## How do Sim and Woolfson weights respond when the crystal or the heavy-atom model changes?

I have located the twelve W atoms of the Keggin anion in $\mathrm{H_3PW_{12}O_{40}}\cdot n\mathrm{H_2O}$ and want to phase a map with them. Do the weights rise or fall, and by how much, if (1) the crystal holds more water, (2) I omit one W, (3) the light atoms vibrate more, (4) the observed amplitude doubles, or (5) all atoms scatter equally?

## Answer

**The weights.** Write $F=F_H+F_L$. Assume real scattering factors, error-free $|F_o|=|F|$ and $F_H$, and an independent, zero-mean Gaussian remainder with $\langle|F_L|^2\rangle=\Sigma_L=\sum f_L^2$, summed over the cell.

In $P1$ (acentric) the probability density is proportional to $\exp(-|F-F_H|^2/\Sigma_L)$. At fixed $|F|$ the phase error $\delta=\varphi-\varphi_H$ therefore follows

$$P(\delta)=\frac{e^{X\cos\delta}}{2\pi I_0(X)},\qquad X=\frac{2|F_o||F_H|}{\Sigma_L},$$

where $I_k$ denotes a modified Bessel function. In $P\bar1$ (centric, origin on an inversion centre) $F$ is real, with density proportional to $\exp[-(F-F_H)^2/2\Sigma_L]$, so the odds that $F$ and $F_H$ share a sign are $e^X$.

By Parseval's theorem, the mean-square map error is least when each coefficient is the mean of $F$, namely $m|F_o|e^{i\varphi_H}$ with $m=\langle\cos\delta\rangle$:

$$m_a=\frac{I_1(X)}{I_0(X)}\quad\text{(Sim, acentric)},\qquad m_c=\tanh\frac X2\quad\text{(Woolfson, centric)}.$$

Both rise with $X$, since $dm_a/dX=\operatorname{Var}(\cos\delta)>0$ and $dm_c/dX=(1-m_c^2)/2>0$.

**What is held fixed.** Compare reflections of equal normalized amplitudes $E_o=|F_o|/\sqrt{\Sigma_H+\Sigma_L}$ and $E_H=|F_H|/\sqrt{\Sigma_H}$, where $\Sigma_H=\sum f_H^2$. Then

$$X=2E_oE_H\sqrt{r(1+r)},\qquad r=\Sigma_H/\Sigma_L,$$

so the weights move in the same direction as $r$.

**The model.** Omit hydrogen and assume that each $f$ is the atomic number (W 74, P 15, O 8) times a common angular fall-off, which cancels in $r$:

$$r=\frac{12Z_\mathrm{W}^2}{Z_\mathrm{P}^2+(40+n)Z_\mathrm{O}^2}.$$

The baseline has an assumed $n$ = 6 and a weak reflection with assumed $E_o=E_H$ = 0.3. There $d\ln X/d\ln r=(1+2r)/(2+2r)$ = 0.977, so $X$ changes nearly in proportion to $r$.

**Predictions.**

1. **More water: down.** An assumed $n$ = 24 raises $\Sigma_L$ by 36% and leaves $\Sigma_H$ unchanged.
2. **One W omitted per anion: further down.** It leaves $\Sigma_H$ and joins the Gaussian remainder, where it counts as much as 86 oxygen atoms and raises $\Sigma_L$ by 173%.
3. **More light-atom motion: up.** An extra displacement parameter $\Delta B$ multiplies each $f_L$ by $e^{-\Delta Bs^2}$, with $s=\sin\theta/\lambda$. For an assumed $\Delta B$ = 2 Å² at $s$ = 0.5 Å⁻¹, $\Sigma_L$ is multiplied by 0.368.
4. **Doubled $E_o$: up.** At unchanged $E_H$ and $r$, $X$ doubles.
5. **Equal scatterers: furthest down.** With one assumed $f$ for W, P and O, $r$ becomes the ratio of atom counts, $12/(41+n)$.

**Calculated model values**, with changes measured from the baseline:

| Case | $r$ | $X$ | $m_a$ | $\Delta m_a$ | $m_c$ | $\Delta m_c$ |
|---|---|---|---|---|---|---|
| Baseline | 20.7 | 3.82 | 0.856 | – | 0.957 | – |
| 1. More water | 15.2 | 2.83 | 0.796 | -0.060 | 0.888 | -0.069 |
| 2. W omitted | 6.97 | 1.34 | 0.554 | -0.302 | 0.585 | -0.372 |
| 3. More motion | 56.4 | 10.2 | 0.950 | 0.094 | 1.000 | 0.043 |
| 4. Doubled $E_o$ | 20.7 | 7.64 | 0.932 | 0.076 | 0.999 | 0.042 |
| 5. Equal scatterers | 0.255 | 0.102 | 0.051 | -0.805 | 0.051 | -0.906 |

Omitting one W lowers the acentric weight 5.0 times as much as the extra water does. The centric weight starts closer to its ceiling of 1 and gains less in cases 3 and 4. In case 5 both weights are close to their common small-$X$ form, $X/2$.

Both weights level off toward 1 at large $X$, the centric one sooner, so from the baseline at $X$ = 3.82 they have much more room to fall than to rise. The curves show $m_a$ and $m_c$ against $X$ on a logarithmic axis, and the points mark, from left to right, cases 5, 2, 1, 4 and 3, all with $E_o=E_H$ = 0.3 except for the doubled $E_o$ of case 4. Extra water moves the reflection only a little way off the shoulder, whereas omitting one W takes it onto the steep part of both curves.

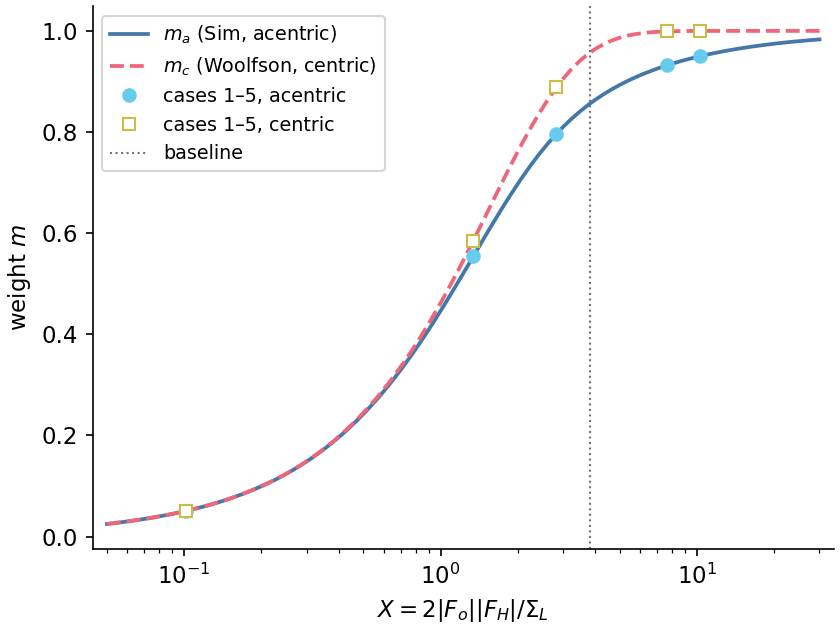

